\section*{Edge noise from random quencher placement}

\subsection*{Question}

A chemically amplified EUV resist contains photogenerated acid and a base quencher. Near a nominal line edge, the acid and base molecules are counted in an averaging volume of fixed size and shape. The coordinate $x$ is normal to the edge, has its origin at the nominal edge, and increases from the more exposed side to the less exposed side. The following premises hold.

\begin{enumerate}
\item Before neutralisation, the acid count $n_a$ and the base count $n_b$ in the volume centred at $x=0$ are independent Poisson variables with means $N_a$ and $N_b$, where $0\le N_b<N_a$.
\item The mean acid count $A(x)$ in a volume centred at $x$ is differentiable at the edge, with $A(0)=N_a$. The mean base count is $N_b$ at every $x$.
\item The acid log-slope refers to the acid before neutralisation. It is taken as positive:
\begin{equation}
L=-\frac{1}{N_a}\left.\frac{dA}{dx}\right|_{x=0}>0 .
\label{eq:L}
\end{equation}
\item One base molecule neutralises one acid molecule. Within each averaging volume the reaction runs until one of the two species is used up.
\item The developed edge lies where the residual acid count equals a fixed threshold $T$. The threshold is such that the mean profiles put the edge at $x=0$.
\item The count fluctuation found at $x=0$ shifts the net acid profile near the edge by the same amount at each $x$. The edge displacement $X$ is calculated to first order in this fluctuation.
\end{enumerate}

Edge noise means the standard deviation $\sigma_x$ of $X$ for a single edge. Perfectly uniform base means that each averaging volume holds the base amount $N_b$ without fluctuation.

\begin{enumerate}
\item[(a)] Find the mean and variance of the net count $D=n_a-n_b$.
\item[(b)] Find the edge displacement caused by a fluctuation of $D$.
\item[(c)] Find the edge noise, and test the first-order step on an exponential acid profile.
\item[(d)] Find the penalty relative to perfectly uniform base at the same $N_a$, $N_b$ and $L$, and find its bounds.
\item[(e)] Rewrite the edge noise in terms of the log-slope of the net acid.
\item[(f)] Find the increase in mean acid that cancels the penalty at fixed $N_b/N_a$ and fixed $L$.
\item[(g)] Evaluate the results for a high-quencher model resist with $N_b/N_a=0.8$, an assumed mean acid density of 0.1 nm$^{-3}$ in the averaging volume at the edge, an assumed averaging volume of 4000 nm$^{3}$, and an assumed acid log-slope of 0.1 nm$^{-1}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Statistics of the net count [5 marks]}

A Poisson count $n$ with mean $N$ has the probabilities
\begin{equation}
p_n=e^{-N}\frac{N^n}{n!},\qquad n=0,1,2,\ldots
\label{eq:poisson}
\end{equation}
The term $n=0$ contributes nothing to the mean. Cancelling one factor $n$ and setting $k=n-1$ gives
\begin{equation}
\langle n\rangle
=e^{-N}\sum_{n=1}^{\infty}\frac{N^n}{(n-1)!}
=N e^{-N}\sum_{k=0}^{\infty}\frac{N^k}{k!}
=N .
\end{equation}
In the same way, the terms $n=0$ and $n=1$ contribute nothing to the mean of $n(n-1)$. With $k=n-2$,
\begin{equation}
\langle n(n-1)\rangle
=N^2e^{-N}\sum_{k=0}^{\infty}\frac{N^k}{k!}
=N^2 .
\end{equation}
Since $n^2=n(n-1)+n$, the variance is
\begin{equation}
\mathrm{Var}(n)=\langle n^2\rangle-\langle n\rangle^2
=N^2+N-N^2=N .
\label{eq:var}
\end{equation}

The mean of the net count follows from the linearity of the average:
\begin{equation}
\langle D\rangle=N_a-N_b .
\label{eq:meanD}
\end{equation}
For the variance, write the fluctuation of $D$ as
\begin{equation}
\delta=D-\langle D\rangle=(n_a-N_a)-(n_b-N_b) .
\label{eq:delta}
\end{equation}
Squaring and averaging gives
\begin{equation}
\langle\delta^2\rangle
=\mathrm{Var}(n_a)+\mathrm{Var}(n_b)
-2\left\langle(n_a-N_a)(n_b-N_b)\right\rangle .
\end{equation}
Because the counts are independent, the last average factorises into $\langle n_a-N_a\rangle\langle n_b-N_b\rangle$. Both factors are zero. With (\ref{eq:var}) for each species,
\begin{equation}
\sigma_D^2=\langle\delta^2\rangle=N_a+N_b .
\label{eq:varD}
\end{equation}
The means subtract and the variances add. The minus sign in $D$ is squared in the base term, so the base variance is added.

\subsubsection*{(b) Displacement of the edge [6 marks]}

Neutralisation removes equal numbers of acid and base molecules and therefore conserves $D$. If $D>0$, the base is used up and $D$ acid molecules remain. If $D\le0$, no acid remains. The residual acid count is
\begin{equation}
R=\max(D,0) .
\label{eq:R}
\end{equation}
The mean net profile is
\begin{equation}
m(x)=A(x)-N_b .
\end{equation}
Since $N_b<N_a$, its value at the origin is positive, and the residual acid of the mean profiles at $x=0$ equals $m(0)$. Placing the nominal edge there fixes the threshold:
\begin{equation}
T=m(0)=N_a-N_b>0 .
\label{eq:T}
\end{equation}

In one realisation the net profile near the edge is $m(x)+\delta$, by premise 6. The edge is at the position $x$ where
\begin{equation}
\max\left(m(x)+\delta,\,0\right)=T .
\label{eq:clipped}
\end{equation}
Because $T$ is positive, the maximum can equal $T$ if and only if its first argument equals $T$. The edge condition is therefore
\begin{equation}
m(x)+\delta=T .
\label{eq:edge}
\end{equation}
The cut-off at zero in (\ref{eq:R}) thus leaves the edge condition unchanged, and the signed difference $D$ can be used. This step relies on $N_b<N_a$.

The base mean does not depend on $x$, so the slope of the net profile is the slope of the acid profile. From (\ref{eq:L}),
\begin{equation}
\left.\frac{dm}{dx}\right|_{x=0}
=\left.\frac{dA}{dx}\right|_{x=0}
=-N_aL .
\label{eq:slope}
\end{equation}
To first order, $m(X)=T-N_aLX$. Inserting this in (\ref{eq:edge}) gives
\begin{equation}
T-N_aLX+\delta=T ,
\end{equation}
and hence
\begin{equation}
X=\frac{\delta}{N_aL} .
\label{eq:X}
\end{equation}
A surplus of net acid, $\delta>0$, moves the edge towards positive $x$, which is the less exposed side. With the acid count at its mean, a surplus of base makes $\delta$ negative and moves the edge towards the more exposed side.

\subsubsection*{(c) Edge noise and test of the first-order step [5 marks]}

The displacement (\ref{eq:X}) is proportional to $\delta$, and $\delta$ has zero mean. Thus $\langle X\rangle=0$, and the standard deviation of $X$ is $\sigma_D/(N_aL)$. With (\ref{eq:varD}),
\begin{equation}
\sigma_x=\frac{\sqrt{N_a+N_b}}{N_aL} .
\label{eq:main}
\end{equation}
The numerator is a pure number and $L$ is an inverse length, so $\sigma_x$ is a length.

The first-order step can be tested on the profile $A(x)=N_ae^{-Lx}$, which satisfies (\ref{eq:L}). The edge condition (\ref{eq:edge}) becomes
\begin{equation}
N_ae^{-Lx}-N_b+\delta=N_a-N_b .
\end{equation}
The base mean cancels. For $\delta<N_a$ the solution is
\begin{equation}
x=-\frac{1}{L}\ln\left(1-\frac{\delta}{N_a}\right)
=\frac{\delta}{N_aL}+\frac{\delta^2}{2N_a^2L}+\cdots ,
\label{eq:log}
\end{equation}
where the series converges for $|\delta|<N_a$. Its first term is (\ref{eq:X}), which confirms both the sign and the factor $1/(N_aL)$. The ratio of the second term to the first is $\delta/(2N_a)$. For a fluctuation of one standard deviation, $\delta=\sigma_D$, this ratio is
\begin{equation}
\eta=\frac{\sqrt{N_a+N_b}}{2N_a}<\frac{1}{\sqrt{2N_a}} .
\label{eq:eta}
\end{equation}
The inequality follows from $N_b<N_a$, which gives $\sqrt{N_a+N_b}<\sqrt{2N_a}$. For this profile, the relative second-order term at one standard deviation therefore tends to zero as $N_a$ grows.

\subsubsection*{(d) Penalty relative to uniform base [6 marks]}

With perfectly uniform base, the net count is $n_a-N_b$. Its mean is still $N_a-N_b$, so the threshold and the nominal edge are unchanged. The slope (\ref{eq:slope}) is unchanged as well, because it contains the mean profiles alone. The fluctuation reduces to $n_a-N_a$, whose variance is $N_a$. The edge noise is then
\begin{equation}
\sigma_u=\frac{\sqrt{N_a}}{N_aL}=\frac{1}{L\sqrt{N_a}} .
\label{eq:uniform}
\end{equation}
Squaring (\ref{eq:main}) separates the two sources:
\begin{equation}
\sigma_x^2=\sigma_u^2+\sigma_b^2,\qquad
\sigma_b=\frac{\sqrt{N_b}}{N_aL} .
\label{eq:quadrature}
\end{equation}
The base contribution $\sigma_b$ adds in quadrature to the acid contribution.

Let $r=N_b/N_a$, so that $0\le r<1$. The penalty is the ratio of (\ref{eq:main}) to (\ref{eq:uniform}):
\begin{equation}
P=\frac{\sigma_x}{\sigma_u}
=\sqrt{\frac{N_a+N_b}{N_a}}
=\sqrt{1+r} .
\label{eq:P}
\end{equation}
The log-slope cancels, and the two means enter through their ratio. The derivative
\begin{equation}
\frac{dP}{dr}=\frac{1}{2\sqrt{1+r}}
\end{equation}
is positive, so $P$ rises with $r$. At $r=0$ it equals 1. As $r$ approaches 1 from below, it approaches $\sqrt2$. Therefore
\begin{equation}
1\le P<\sqrt2 .
\label{eq:bounds}
\end{equation}
Equality on the left holds for $N_b=0$, where there is no base to place. For $N_b>0$ the left inequality is strict. The right-hand bound is not reached, because $N_b<N_a$.

These bounds cannot be tightened under the stated premises. Any value $P$ in the interval (\ref{eq:bounds}) is obtained by choosing $r=P^2-1$, which lies between 0 and 1 and satisfies $r<1$.

\subsubsection*{(e) Form with the net-acid log-slope [3 marks]}

The log-slope of the mean net acid at the edge is
\begin{equation}
L_n=-\frac{1}{m(0)}\left.\frac{dm}{dx}\right|_{x=0}
=\frac{N_aL}{N_a-N_b}
=\frac{L}{1-r} .
\label{eq:Ln}
\end{equation}
Subtracting a constant base mean leaves the absolute slope unchanged and lowers the value by which it is divided. For $r>0$ this makes $L_n$ larger than $L$. Substituting $N_aL=(N_a-N_b)L_n$ in (\ref{eq:main}) gives
\begin{equation}
\sigma_x=\frac{\sqrt{N_a+N_b}}{(N_a-N_b)L_n} .
\label{eq:netform}
\end{equation}
Equations (\ref{eq:main}) and (\ref{eq:netform}) are the same result. The log-slope before neutralisation is paired with $N_a$, and the log-slope after neutralisation is paired with $N_a-N_b$. Putting $L_n$ in place of $L$ in (\ref{eq:main}) while keeping $N_a$ would multiply the edge noise by the wrong factor $1-r$.

The penalty is the same in both forms, because random and uniform base share the same mean net profile and hence the same absolute slope.

\subsubsection*{(f) Mean acid that cancels the penalty [3 marks]}

Let the mean acid count at the edge be raised from $N_a$ to $\kappa N_a$ in the same averaging volume. The ratio $r$ and the log-slope $L$ are held fixed, so the mean base count becomes $\kappa N_b$ and the threshold becomes $\kappa T$. With random base, (\ref{eq:main}) gives
\begin{equation}
\sigma_x(\kappa)
=\frac{\sqrt{\kappa N_a(1+r)}}{\kappa N_aL}
=\frac{1}{L}\sqrt{\frac{1+r}{\kappa N_a}} .
\end{equation}
Setting this equal to the uniform-base noise (\ref{eq:uniform}) at the original mean $N_a$ yields
\begin{equation}
\kappa=1+r=P^2 .
\label{eq:kappa}
\end{equation}
The required factor in mean acid is the square of the penalty, because the edge noise falls as the inverse square root of the counts when their ratio is fixed. Since $r<1$, the factor is less than 2.

\subsubsection*{(g) Numerical illustration [4 marks]}

The assumed density and averaging volume give the mean acid count, and the stated ratio gives the mean base count:
\begin{equation}
N_a=400,\qquad N_b=320,\qquad T=N_a-N_b=80 .
\end{equation}
The standard deviation of the net count is
\begin{equation}
\sigma_D=\sqrt{N_a+N_b}=26.8 .
\end{equation}
Division by $N_aL=40\ \mathrm{nm}^{-1}$ gives the edge noise with random base. Equations (\ref{eq:uniform}) and (\ref{eq:quadrature}) give the acid and base contributions:
\begin{equation}
\sigma_x=0.671\ \mathrm{nm},\qquad
\sigma_u=0.500\ \mathrm{nm},\qquad
\sigma_b=0.447\ \mathrm{nm} .
\end{equation}
The penalty is
\begin{equation}
P=\sqrt{1+r}=1.34 .
\end{equation}
Random base placement raises the edge noise of this model by 34.2 percent over perfectly uniform base. The penalty lies below the bound $\sqrt2=1.41$, as (\ref{eq:bounds}) requires.

The separation of the edge noise into acid and base contributions, (\ref{eq:quadrature}), is plotted against $r$ at fixed $N_a=400$ and $L=0.1$ nm$^{-1}$. The acid contribution $\sigma_u$ stays constant, while the base contribution $\sigma_b$ grows from zero and lifts $\sigma_x$ from $\sigma_u$ towards the bound $\sqrt2\,\sigma_u$. At the marked ratio of the model resist, $\sigma_b$ is only slightly smaller than $\sigma_u$.

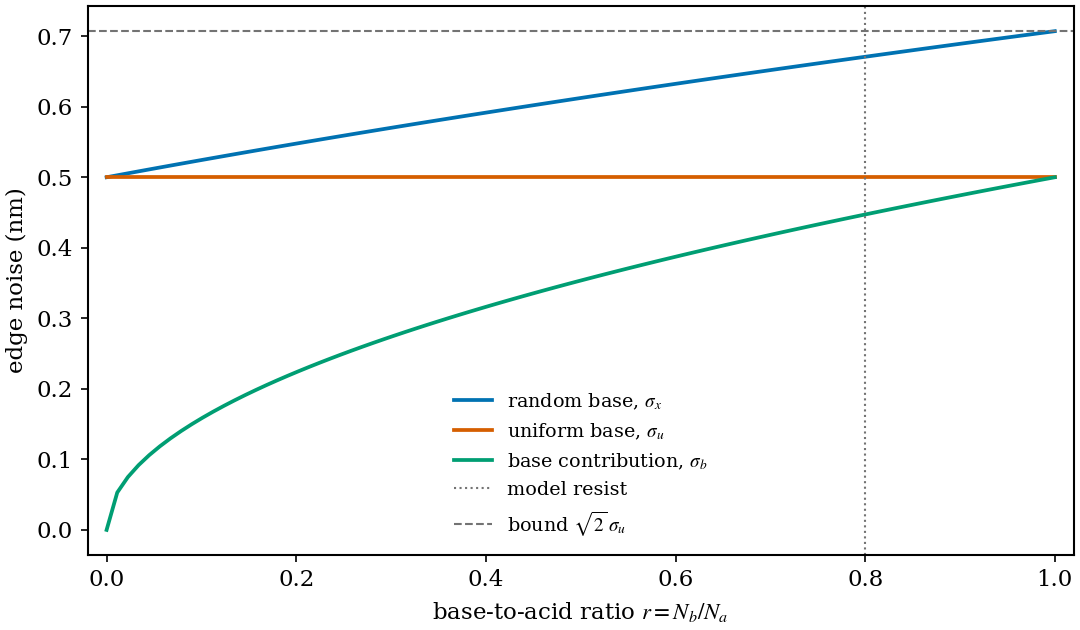

For an exponential acid profile with these values, the second-order ratio (\ref{eq:eta}) is $\eta=0.0335$. The net-acid log-slope is $L_n=0.500$ nm$^{-1}$, and (\ref{eq:netform}) returns the same $\sigma_x$.

By (\ref{eq:kappa}), cancelling the penalty at fixed $r$ and $L$ requires the mean acid count to rise by the factor $\kappa=1.80$, from 400 to 720. The penalty and $\kappa$ follow from the stated ratio $r$ alone. The lengths $\sigma_x$, $\sigma_u$ and $\sigma_b$ depend on the assumed density, volume and log-slope, and are results for this model resist.